Wrong attempt: dipole Born cross section for rotational excitation

One line of this attempt is false, and its answer is wrong.

Premises: atomic units; first Born approximation; a rigid linear rotor with fixed centre, states |jm⟩ and levels Bj(j+1). The target is unpolarised and the final m′ is not observed. An electron at position r feels the point-dipole potential V = −D n·r/|r|³, with n the unit vector along the rotor axis.

The electron's wave number goes from k to k′, with k′²/2 = k²/2 − B[j′(j′+1) − j(j+1)]. The momentum transfer (initial minus final) has size K and defines the z axis; χ is the angle between n and z.

Since ∫ exp(iKz) z/|r|³ d³r = 4πi/K and the transverse components integrate to zero, the amplitude is

(1) f = −(1/2π) ∫ exp(iKz) ⟨j′m′|V|jm⟩ d³r = (2iD/K) ⟨j′m′|cos χ|jm⟩.

The matrix element requires m′ = m and j′ = j ± 1. With J = max(j, j′), its square is (J² − m²)/(4J² − 1). Summing over |m| ≤ J − 1,

(2) Σ|f|² = (4D²/K²) J/3.

"Divide by the number of sublevels":

(3) dσ/dΩ = (k′/k) Σ|f|²/(2j′+1). (wrong)

For scattering angle θ, K² = k² + k′² − 2kk′ cos θ, so dΩ = 2πK dK/(kk′), with K from |k − k′| to k + k′. Hence

(4) ∫ dΩ/K² = 2πL/(kk′), where L = ln[(k + k′)/|k − k′|],

(5) σ = (8π/3)(D²/k²) [J/(2j′+1)] L. (wrong)

The symptom

V is Hermitian, so a transition and its reverse have the same |f|² at the same total energy. This gives detailed balance:

(6) (2j+1) k² σ(j→j′) = (2j′+1) k′² σ(j′→j).

Insert (5) for j = 0, j′ = 1. The left side is (8π/9)D²L and the right side is 8πD²L. They differ by a factor of 9.

The faulty line

Line (3) averages over the final sublevels. Final sublevels are distinct outcomes, so their cross sections add. The average belongs to the initial sublevels, each occupied with probability 1/(2j+1).

Mended derivation

Lines (1), (2) and (4) stand. Weighting (2) with 1/(2j+1) and the flux ratio k′/k gives

(7) dσ/dΩ = (4/3)(k′/k)(D²/K²) J/(2j+1),

and integrating with (4),

(8) σ = (8π/3)(D²/k²) [J/(2j+1)] L,

for j′ = j ± 1 and an open channel, k′ > 0. Both sides of (6) now equal (8π/3)D²JL, which is symmetric under exchange of the initial and final channels.

Size of the error

Dividing (5) by (8) gives (2j+1)/(2j′+1), independent of D, B and energy. The slip makes excitation too small and de-excitation too large.

Represent HCl by a model rotor with assumed D = 1 debye and assumed B = 1.3 meV; the numbers below are the model's. For j = 0 → 1 at 1 eV, the threshold is 2B = 2.6 meV. In atomic units D = 0.393 and k = 0.271, and L = 7.34.

Excitation 0 → 1:
mended, σ = 36.3 Å²; wrong, σ = 12.1 Å².

Reverse process 1 → 0 at the same total energy, with incident energy 0.9974 eV:
mended, σ = 12.1 Å²; wrong, σ = 36.3 Å².

The wrong de-excitation cross section is 3 times the mended one. The wrong excitation cross section is 1/3 of the mended one, short by 24.2 Å².

The cross section σ from the mended (8) and the wrong (5) is plotted for both directions against the total energy E, starting just above threshold, with D = 1 debye and B = 1.3 meV; the incident energy is E for 0 → 1 and E − 2B for 1 → 0. Each wrong curve is off by a factor of 3 at every energy, too low for excitation and too high for de-excitation. Far above threshold, where k′ ≈ k, it merges with the mended curve of the reverse process, so the slip in effect exchanges the two cross sections.

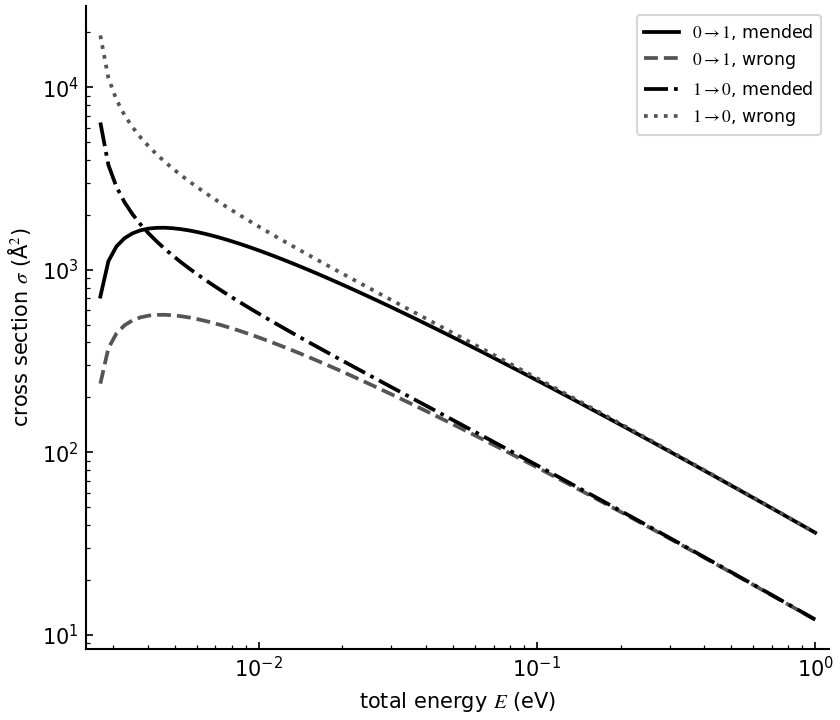

